# Polder–Van Hove formula for two half-spaces

Two solids at temperatures $T_1$ and $T_2$ face each other across a vacuum gap of width $d$. The net radiative heat flux from body 1 to body 2, in W/m², is

$$q=\int_0^\infty\frac{d\omega}{2\pi}\,[\Theta(\omega,T_1)-\Theta(\omega,T_2)]\sum_{s,p}\int_0^\infty\frac{k\,dk}{2\pi}\,\mathcal T(\omega,k),\qquad \Theta(\omega,T)=\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1},\tag{1}$$

$$\mathcal T=\begin{cases}\dfrac{(1-|r_1|^2)(1-|r_2|^2)}{|D|^2}, & k<\omega/c,\\\dfrac{4\,\mathrm{Im}\,r_1\,\mathrm{Im}\,r_2\,e^{-2\kappa d}}{|D|^2}, & k>\omega/c,\end{cases}\qquad D=1-r_1r_2e^{2ik_zd}.\tag{2}$$

The derivation has four moves: find the noise currents in a body, find the wave they send into the gap, add the reflections, and compute the energy flux.

## Premises

1. Body 1 fills $z<0$, body 2 fills $z>d$, and both surfaces are flat and unbounded.
2. Each body is nonmagnetic, homogeneous and isotropic, with a local permittivity $\varepsilon_j(\omega)$ and $\varepsilon_j''=\mathrm{Im}\,\varepsilon_j>0$ for $\omega>0$.
3. Body $j$ has uniform temperature $T_j$. Its current fluctuations are those of thermal equilibrium at $T_j$, and the currents of the two bodies are uncorrelated.

## Conventions

Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, where $\mathbf k$ and $\mathbf r$ lie parallel to the surfaces. With $k_0=\omega/c$ and $\omega>0$, the wave numbers along $z$ are

$$k_z=\sqrt{k_0^2-k^2},\qquad q_j=\sqrt{\varepsilon_jk_0^2-k^2},\qquad \mathrm{Im}\,q_j>0.$$

For $k<k_0$ the vacuum wave propagates and $k_z>0$. For $k>k_0$ it is evanescent and $k_z=i\kappa$ with $\kappa=\sqrt{k^2-k_0^2}>0$.

The spectral density $S_{fg}$ of two fluctuating quantities is defined by

$$\langle f(\omega,\mathbf k)\,g^*(\omega',\mathbf k')\rangle=(2\pi)^3\delta(\omega-\omega')\,\delta^2(\mathbf k-\mathbf k')\,S_{fg},$$

where operator products are symmetrised. The mean product at one point and time is then

$$\langle fg\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\int\frac{d^2k}{(2\pi)^2}\,S_{fg}.\tag{3}$$

## Step 1: one scalar field per polarisation

For each $\mathbf k$, take $x$ along $\mathbf k$, so that $\partial_x=ik$ and $\partial_y=0$. Maxwell's equations with a noise current $\mathbf j$ are

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E+\mathbf j.$$

They split into two independent sets. In $s$ polarisation the field is $F=E_y$, in $p$ polarisation it is $F=H_y$. Taking the curl of one equation and inserting the other gives, inside a body,

$$F''+q^2F=-g,\qquad g_s=i\omega\mu_0j_y,\qquad g_p=\partial_zj_x-ikj_z.\tag{4}$$

At a surface free of source current, the tangential fields are continuous. For $s$ this means that $F$ and $F'$ are continuous. For $p$ it means that $F$ and $F'/\varepsilon$ are continuous, because $E_x=F'/(i\omega\varepsilon_0\varepsilon)$. Both cases take the same form with

$$Y_j=q_j\ \ (s),\qquad Y_j=q_j/\varepsilon_j\ \ (p).$$

Let a wave of unit amplitude arrive at a body from the gap. With reflected amplitude $r$ and transmitted amplitude $\tau$, continuity requires $1+r=\tau$ and $k_z(1-r)=Y\tau$. Hence

$$r_j=\frac{k_z-Y_j}{k_z+Y_j}.\tag{5}$$

In $p$ polarisation this is the reflection coefficient of the magnetic field.

A wave inside body 1 that travels towards the gap, with vacuum beyond the surface, obeys $1+\rho=t$ and $Y_1(1-\rho)=k_zt$. Its transmission coefficient is therefore

$$t_1=\frac{2Y_1}{Y_1+k_z}.\tag{6}$$

The energy flux follows from $S_z=E_xH_y-E_yH_x$. In the gap, $H_x=-E_y'/(i\omega\mu_0)$ for $s$ and $E_x=H_y'/(i\omega\varepsilon_0)$ for $p$. Both polarisations give the flux density

$$\frac{1}{\omega\eta}\,\mathrm{Im}(F^*F'),\qquad \eta_s=\mu_0,\quad \eta_p=\varepsilon_0,\tag{7}$$

where $F^*F'$ stands for its spectral density.

## Step 2: strength of the noise currents

The fluctuation–dissipation theorem holds for a linear system in thermal equilibrium. The conductivity that dissipates energy is $\omega\varepsilon_0\varepsilon''$, and the theorem gives

$$S_{j_aj_b}(z,z')=2\omega\varepsilon_0\varepsilon''\,\bar\Theta(\omega,T)\,\delta_{ab}\,\delta(z-z'),\tag{8}$$

$$\bar\Theta=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT}=\Theta+\frac{\hbar\omega}{2}.\tag{9}$$

The factor $\delta(z-z')$ expresses the local response, and $\delta_{ab}$ the isotropy.

## Step 3: the wave emitted by body 1

The solution of $G''+q^2G=-\delta(z-z')$ that decays away from the source is $G=\frac{i}{2q}e^{iq|z-z'|}$, since its slope jumps by $-1$ at $z'$. The wave that reaches the surface $z=0$ from inside body 1 therefore has amplitude

$$F_0=\frac{i}{2q_1}\int_{-\infty}^0e^{-iq_1z'}g(z')\,dz'.$$

For $p$, each source plane lies at $z'<0$, so the derivative in $g_p$ moves onto the exponential by partial integration without a surface term. The two amplitudes are

$$F_0^{s}=-\frac{\omega\mu_0}{2q_1}\int_{-\infty}^0e^{-iq_1z'}j_y\,dz',\qquad F_0^{p}=-\frac{1}{2q_1}\int_{-\infty}^0e^{-iq_1z'}(q_1j_x-kj_z)\,dz'.$$

The spectral densities need the depth integral

$$\int_{-\infty}^0|e^{-iq_1z'}|^2dz'=\frac{1}{2\,\mathrm{Im}\,q_1}.$$

The imaginary part of $q_1^2=\varepsilon_1k_0^2-k^2$ is $2\,\mathrm{Re}\,q_1\,\mathrm{Im}\,q_1=\varepsilon_1''k_0^2$, so

$$\frac{\varepsilon_1''}{2\,\mathrm{Im}\,q_1}=\frac{\mathrm{Re}\,q_1}{k_0^2}.\tag{10}$$

**For $s$**, equations (8) and (10) with $\varepsilon_0\mu_0\omega^2=k_0^2$ give

$$\langle|F_0|^2\rangle=\omega\mu_0\bar\Theta_1\frac{\mathrm{Re}\,q_1}{2|q_1|^2}.$$

**For $p$**, the currents $j_x$ and $j_z$ are uncorrelated and their strengths add:

$$\langle|F_0|^2\rangle=\omega\varepsilon_0\bar\Theta_1\frac{(|q_1|^2+k^2)\,\mathrm{Re}\,q_1}{2|q_1|^2k_0^2}.$$

Multiplying $\varepsilon_1^*k_0^2=q_1^{*2}+k^2$ by $q_1$ and taking the real part gives

$$k_0^2\,\mathrm{Re}(\varepsilon_1^*q_1)=(|q_1|^2+k^2)\,\mathrm{Re}\,q_1.$$

Since $\mathrm{Re}(\varepsilon_1^*q_1)=|\varepsilon_1|^2\,\mathrm{Re}(q_1/\varepsilon_1)$, both polarisations share the form

$$\langle|F_0|^2\rangle=\omega\eta\bar\Theta_1\frac{\mathrm{Re}\,Y_1}{2|Y_1|^2}.$$

Here and below, $\langle|\cdot|^2\rangle$ denotes a spectral density. Multiplication by $|t_1|^2$ from (6) gives the strength of the emitted wave $f_1=t_1F_0$ at $z=0$:

$$\langle|f_1|^2\rangle=\omega\eta\bar\Theta_1\frac{2\,\mathrm{Re}\,Y_1}{|Y_1+k_z|^2}.\tag{11}$$

The emission can now be written through the reflection coefficient. From (5),

$$1-|r_1|^2=\frac{4k_z\,\mathrm{Re}\,Y_1}{|Y_1+k_z|^2}\quad(k<k_0),\qquad \mathrm{Im}\,r_1=\frac{2\kappa\,\mathrm{Re}\,Y_1}{|Y_1+i\kappa|^2}\quad(k>k_0).$$

Equation (11) becomes

$$\langle|f_1|^2\rangle=\omega\eta\bar\Theta_1\times\begin{cases}(1-|r_1|^2)/(2k_z), & k<k_0,\\ \mathrm{Im}\,r_1/\kappa, & k>k_0.\end{cases}\tag{12}$$

This is Kirchhoff's law for one wave vector, extended to evanescent waves: what a surface emits is fixed by how it reflects.

## Step 4: reflections in the gap

Let body 1 alone contain sources. The field in the gap is

$$F=Ae^{ik_zz}+Be^{-ik_zz}.$$

At $z=0$ the outgoing wave is the emitted wave plus the reflected part of the returning wave, so $A=f_1+r_1B$. At $z=d$, reflection requires $Be^{-ik_zd}=r_2Ae^{ik_zd}$. Solving the pair gives

$$A=\frac{f_1}{D},\qquad B=r_2e^{2ik_zd}A,\qquad D=1-r_1r_2e^{2ik_zd}.\tag{13}$$

## Step 5: energy flux

**Propagating waves.** For real $k_z$ the cross terms in $F^*F'$ have no imaginary part, and

$$\mathrm{Im}(F^*F')=k_z(|A|^2-|B|^2)=k_z\frac{1-|r_2|^2}{|D|^2}|f_1|^2.$$

**Evanescent waves.** For $k_z=i\kappa$ the terms in $|A|^2$ and $|B|^2$ are real. The cross terms remain:

$$\mathrm{Im}(F^*F')=2\kappa\,\mathrm{Im}(A^*B)=2\kappa\frac{\mathrm{Im}\,r_2\,e^{-2\kappa d}}{|D|^2}|f_1|^2.$$

A single evanescent wave thus carries no energy along $z$. The flux arises from the overlap of the wave that decays away from body 1 with the one that decays away from body 2.

Inserting (12) into (7), the factors $\omega\eta$, $k_z$ and $\kappa$ cancel. In both ranges of $k$ the flux density is

$$\tfrac12\,\bar\Theta(\omega,T_1)\,\mathcal T(\omega,k),$$

with $\mathcal T$ as in (2).

The fields are real in time, so the spectral density at $(-\omega,-\mathbf k)$ is the complex conjugate of that at $(\omega,\mathbf k)$ and has the same real part. Equation (3) therefore becomes twice the integral over $\omega>0$, which removes the factor $\tfrac12$. The integrand depends on $k=|\mathbf k|$ alone, so $d^2k/(2\pi)^2$ becomes $k\,dk/(2\pi)$.

## Step 6: both bodies radiate

The reflection $z\to d-z$ exchanges the bodies. Sources in body 2 produce the same expression with indices 1 and 2 swapped and the flux reversed. $\mathcal T$ is unchanged by the swap. The two sets of sources are uncorrelated, so their fluxes add, and at each frequency the net flux is proportional to

$$\bar\Theta(\omega,T_1)-\bar\Theta(\omega,T_2)=\Theta(\omega,T_1)-\Theta(\omega,T_2).$$

The zero-point terms $\hbar\omega/2$ cancel before the frequency integral is taken. Summing over $s$ and $p$ gives equation (1). $\blacksquare$

## Check: black surfaces

Set $r_1=r_2=0$. Then $\mathcal T=1$ for $k<k_0$ and $\mathcal T=0$ for $k>k_0$. The two polarisations together give $k_0^2/(2\pi)$ for the $k$ integral. With $x=\hbar\omega/(k_BT)$ in each term,

$$q=\int_0^\infty\frac{\omega^2}{4\pi^2c^2}[\Theta(\omega,T_1)-\Theta(\omega,T_2)]\,d\omega=\left[\frac{k_B^4}{4\pi^2\hbar^3c^2}\int_0^\infty\frac{x^3\,dx}{e^x-1}\right](T_1^4-T_2^4).$$

The factor in brackets is the Stefan–Boltzmann constant, so this is the blackbody result.

## Illustration: a cold metal pair

Take two identical half-spaces of a model metal at $T_1=$ 40 K and $T_2=$ 10 K, separated by $d=$ 500 nm. The permittivity is of Drude form,

$$\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},$$

with assumed values $\hbar\omega_p=$ 6 eV and $\hbar\gamma=$ 20 meV at both temperatures. The results belong to this model and are not data for tungsten.

We evaluate the integrand of the frequency integral at the photon energy $\hbar\omega=$ 10 meV. There $\mathrm{Re}\,\varepsilon=$ −71999, $\mathrm{Im}\,\varepsilon=$ 1.44 × 10⁵ and $k_0d=$ 0.0253.

Use $u=k_z/k_0$ for propagating waves and $w=\kappa d$ for evanescent ones. Then $k\,dk$ becomes $k_0^2u\,du$ (with $u$ from 0 to 1) and $w\,dw/d^2$. Each channel contributes a pure number $J=k_0^{-2}\int k\,dk\,\mathcal T$:

$$J_{\rm prop}=\int_0^1u\,\mathcal T\,du,\qquad J_{\rm evan}=\frac{1}{(k_0d)^2}\int_0^\infty w\,\mathcal T\,dw.$$

The evanescent integrals are cut at $w=$ 30. Extending them to $w=$ 60 changes either one by less than a fraction 10⁻⁶.

| Channel | $J$ |
|---|---|
| $s$, propagating | 0.00389 |
| $p$, propagating | 0.0241 |
| $s$, evanescent | 15.6 |
| $p$, evanescent | 0.134 |
| Sum | 15.8 |

The net flux per unit photon energy is

$$\frac{dq}{d(\hbar\omega)}=\frac{k_0^2}{4\pi^2\hbar}\,[\Theta(\omega,T_1)-\Theta(\omega,T_2)]\sum J,$$

which equals 0.146 W m⁻² meV⁻¹. For black surfaces each polarisation has $J=\tfrac12$, the sum is 1, and the flux is 0.00921 W m⁻² meV⁻¹. At this photon energy the model pair thus exchanges 15.8 times the blackbody flux, and the evanescent $s$ waves carry more than the other three channels together.

The evanescent $s$ contribution peaks where $\kappa d$ is of order one, while the $p$ contribution has a much lower peak at far smaller $\kappa d$. Plotted is $w^2\mathcal T/(k_0d)^2$, the contribution to $J_{\rm evan}$ per unit of $\ln w$, for the model metal at $\hbar\omega=$ 10 meV and $d=$ 500 nm.

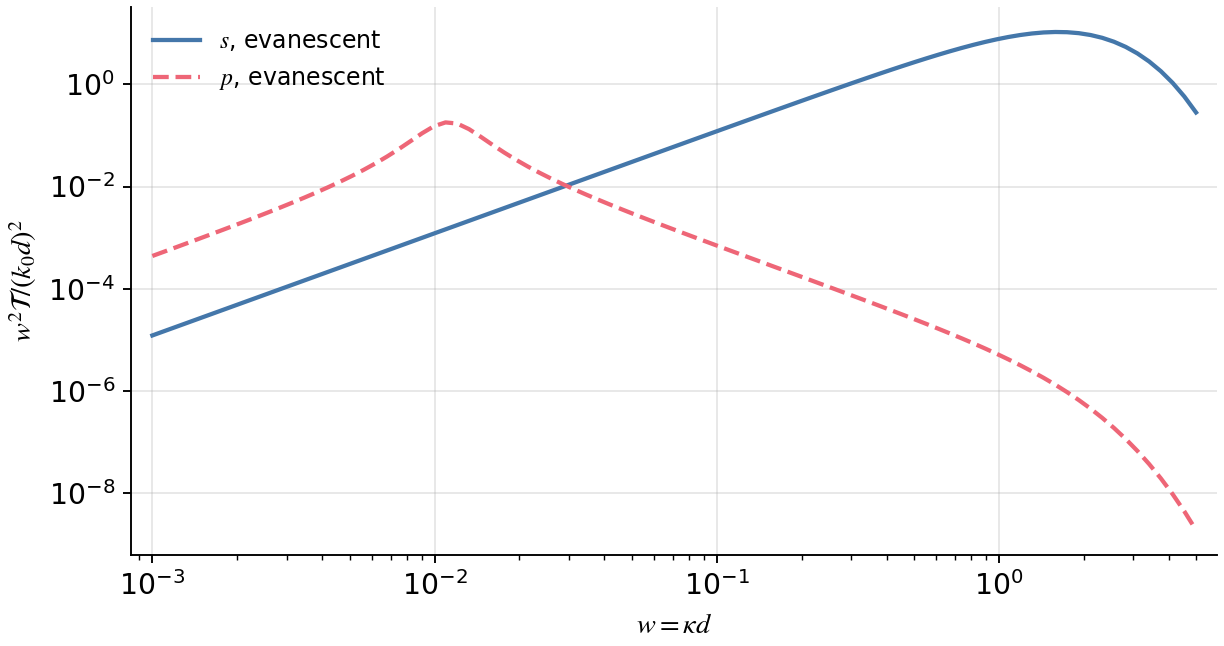

